Appendix. Magnetic dipole term of a Hund's rule multiplet, with a sign slip for Er³⁺

Conventions. Angular momenta are in units of ħ. The magnetic dipole operator is T = Σᵢ [sᵢ − 3r̂ᵢ(r̂ᵢ·sᵢ)]. An Er³⁺ dopant in an oxide film is modelled as a free 4f¹¹ ion in its Hund's rule multiplet. It has l = 3 and n = 3 holes, hence S = 3/2, L = 6 and J = L + S = 15/2. A field B along +z acts through μB B(Lz + 2Sz), and the ion occupies its lowest level.

The quantity sought is E = ⟨Sz⟩ + 3⟨Tz⟩. This combination enters the spin sum rule for 3d → 4f electric-dipole absorption, which presumes constant radial integrals and edges separated by the core-hole j.

A.1 Incorrect attempt (its answer is wrong)

(i) The projection of S on J gives
⟨Sz⟩ = M [J(J + 1) + S(S + 1) − L(L + 1)] / [2J(J + 1)].
The Landé factor is g = 1 + ⟨Sz⟩/M = 1.20. As g is positive, the lowest level has M = −J, and ⟨Sz⟩ = −1.50.

(ii) The closed form (A1) below, evaluated at M = J, gives ⟨Tz⟩ = 0.133.

(iii) Therefore E = −1.50 + 3 × 0.133 = −1.10. [Wrong]

A.2 Symptom

S and T are both vector operators. By the Wigner–Eckart theorem each z-component within the multiplet is a constant times M, so ⟨Tz⟩/⟨Sz⟩ is the same for every M ≠ 0. The attempt makes this ratio negative.

The state M = +J is a single determinant: seven spin-up electrons, and four spin-down electrons with m = 3, 2, 1, 0. Its spin is ⟨Sz⟩ = (7 − 4)/2 = 3/2. An orbital m contributes sz⟨1 − 3cos²θ⟩ to ⟨Tz⟩, with

⟨1 − 3cos²θ⟩ = 2[3m² − l(l + 1)] / [(2l − 1)(2l + 3)].

The full spin-up shell sums to zero, and the spin-down electrons give ⟨Tz⟩ = 0.133. Both values are positive, so the ratio must be positive.

A.3 Faulty line

Line (ii) is at fault. Line (i) fixed M = −J, but line (ii) inserted M = +J. The two expectation values belong to different states, and their sum describes neither.

A.4 Mended derivation

Within a shell of given l,

δαβ − 3r̂αr̂β = 2qαβ / [(2l − 1)(2l + 3)],
qαβ = (3/2)(lαlβ + lβlα) − l(l + 1)δαβ.

Let Qαβ be the same expression built from L. Within one LS term with L ≥ 1 and S ≥ 1/2, the Wigner–Eckart theorem gives Σᵢ sᵢβ qᵢαβ = K Sβ Qαβ.

The constant K follows from the state with ML = L and MS = S. For n electrons, n ≤ 2l, the occupied spin-up orbitals are m = l, …, l − n + 1, and

Σ [3m² − l(l + 1)] = n(2l + 1 − n)(l − n + 1/2) = 2L(l − n + 1/2),

because L = n(2l + 1 − n)/2. The spin factor 1/2 turns this into L(l − n + 1/2). For n holes the empty orbitals are spin-down, with m = −l, …, −l + n − 1. Removing them reverses the sign of the orbital sum, and the spin factor −1/2 reverses it again, so the result is unchanged. Since Qzz = L(2L − 1) in this state,

K = (l − n + 1/2) / [S(2L − 1)].

Next, define T′α = Σβ Sβ Qαβ and X = L·S. The commutation rules give

J·T′ = 3X² + 2L(L + 1)X − L(L + 1)S(S + 1).

Inserting X = [J(J + 1) − L(L + 1) − S(S + 1)]/2 yields J·T′ = C/4, with

C = 3(S − J)²(S + J + 1)² − L(L + 1)[L(L + 1) + 2S(S + 1) + 2J(J + 1)].

For J > 0 the projection theorem, ⟨T′z⟩ = M⟨J·T′⟩/[J(J + 1)], then gives

⟨Tz⟩ = M(l − n + 1/2) C / [2(2l + 3)(2l − 1)(2L − 1) S J(J + 1)].   (A1)

Here n is the smaller of the electron and hole numbers, with 1 ≤ n ≤ 2l.

For the occupied level M = −15/2, (A1) gives ⟨Tz⟩ = −0.133, to be paired with ⟨Sz⟩ = −1.50. The corrected answer is

E = −1.50 + 3 × (−0.133) = −1.90.

A.5 Size of the error

The slip shifts E by 6|⟨Tz⟩| = 0.800 and lowers its magnitude by 42.1 %. It also matters in the reverse direction: dividing the correct E by 1 + 3⟨Tz⟩/⟨Sz⟩ with the slipped, negative ratio returns ⟨Sz⟩ = −2.59. Its magnitude exceeds S = 3/2, which no state of the multiplet allows. With the correct ratio the division returns −1.50.

Does the slip lower the magnitude of E for every hole number, as it does for Er³⁺ (n = 3)? The plot compares the correct and slipped E for n = 1 to 6 holes in the 4f shell (l = 3), each ion in the level M = −J of its Hund's rule multiplet with J = L + S; the line shows ⟨Sz⟩ alone and has meaning only at integer n. The slip reverses the sign of E at n = 1, cancels E at n = 2 and still lowers its magnitude at n = 3, but from n = 4 onwards it makes the magnitude too large.

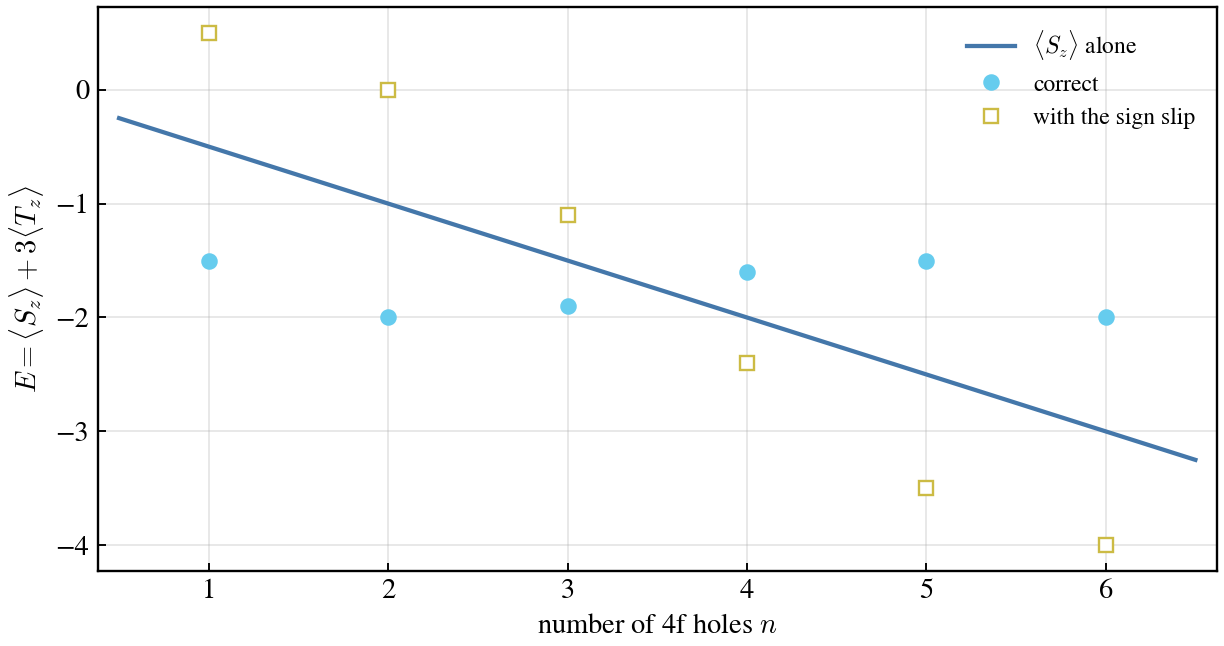

